Polar hafnia is modelled here with assumed atomic positions. Its distortion from fluorite is split into four patterns $k$ with static amplitudes $A_k$. Each atomic coordinate in a 12-atom snapshot then gets independent thermal noise of variance $\sigma^2$, from an Einstein oscillator with the oxygen mass for every atom. With $n_k$ noisy coordinates per pattern, the rms amplitude over many snapshots is $\sqrt{A_k^2+n_k\sigma^2}$.

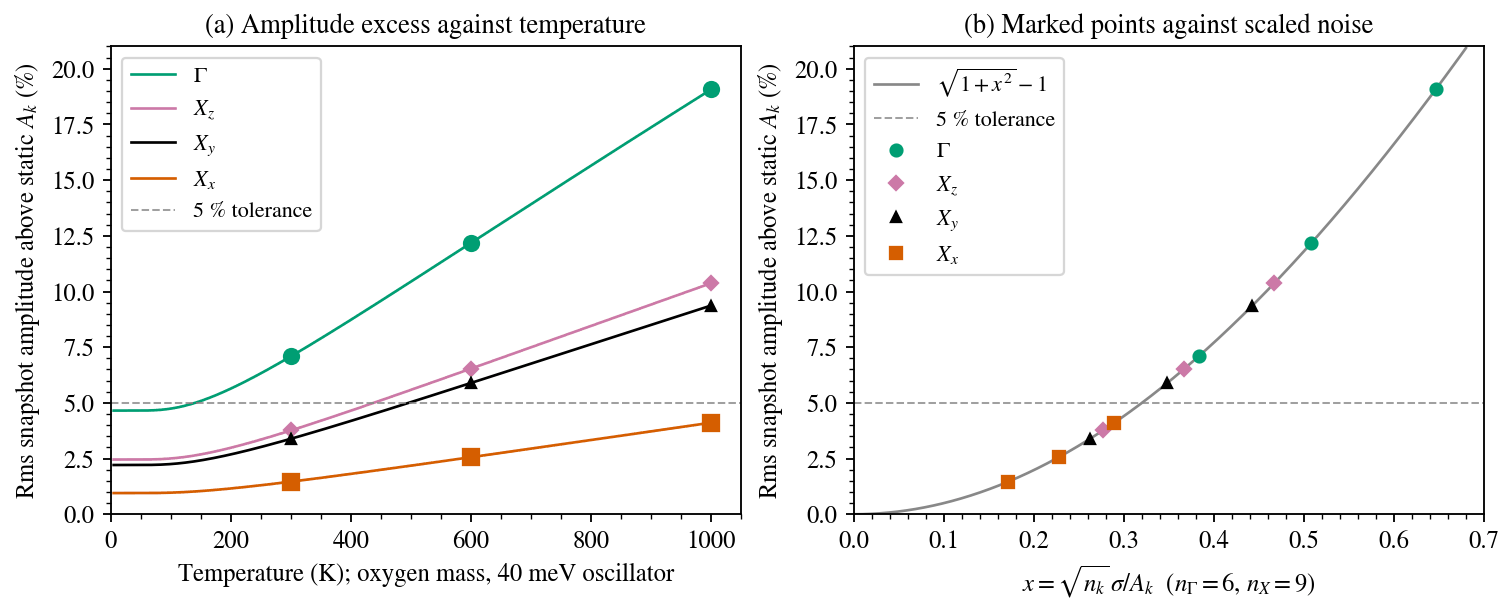

**1. For small $x$, the excess $E=\sqrt{1+x^2}-1$ is roughly $x^2/2$. Is that good enough at the dashed line?**

Read $x$ where the grey curve in panel (b) crosses the line, square it and halve it. The result is about 5.1 %, against a true 5 %. The simple formula would put the crossing at $x=0.316$ instead of 0.320, so it is ample for finding where the rms excess reaches the tolerance.

**2. How far up the curve can you trust it?**

Since $x^2=(1+E)^2-1=2E+E^2$,

$$\frac{x^2}{2}=E\left(1+\frac{E}{2}\right).$$

The formula overestimates by a fraction $E/2$, so the height of a marker tells you its own error: halve it. To keep that error within one part in twenty, stay below $E=10\,\%$, or $x\approx0.46$. Three markers in panel (b) lie above that height, one of them only just.

**3. What temperature range does this give each pattern?**

Follow the 10 % level across panel (a). The $\Gamma$ curve passes it near 470 K. The pink curve lasts to roughly twice that temperature, and the other two stay below it up to 1000 K. The noise per coordinate is the same for all four, so the range is set mainly by $A_k$: the smaller the static distortion, the sooner $x^2/2$ fails.

**4. Can you also use the classical variance $\sigma^2=k_BT/m\omega^2$?**

Only when hot. It vanishes at $T=0$, whereas the curves in panel (a) level off at a finite height, held up by zero-point motion. The true variance is larger than the classical one by the factor $y\coth y$, with $y=\hbar\omega/2k_BT$. For 40 meV, the classical value comes within one part in twenty of the true one only above about 580 K.

So the two shortcuts have opposite ranges. For $X_z$ they overlap, from about 580 K to the pink curve's limit. For $\Gamma$ they never do.

**5. Then why does using both work so well for $\Gamma$ at 600 K?**

Take the middle teal marker in panel (b), at $x\approx0.508$. Halving the square gives 12.9 %. The classical variance is 4.7 % too low at this temperature, which brings the estimate down to 12.3 %. Compare that with the marker's height: the agreement is better than either shortcut gives alone, because one overestimates and the other underestimates. The cancellation is local. At 300 K the combined estimate is about 13 % too low, and at 1000 K about 8 % too high.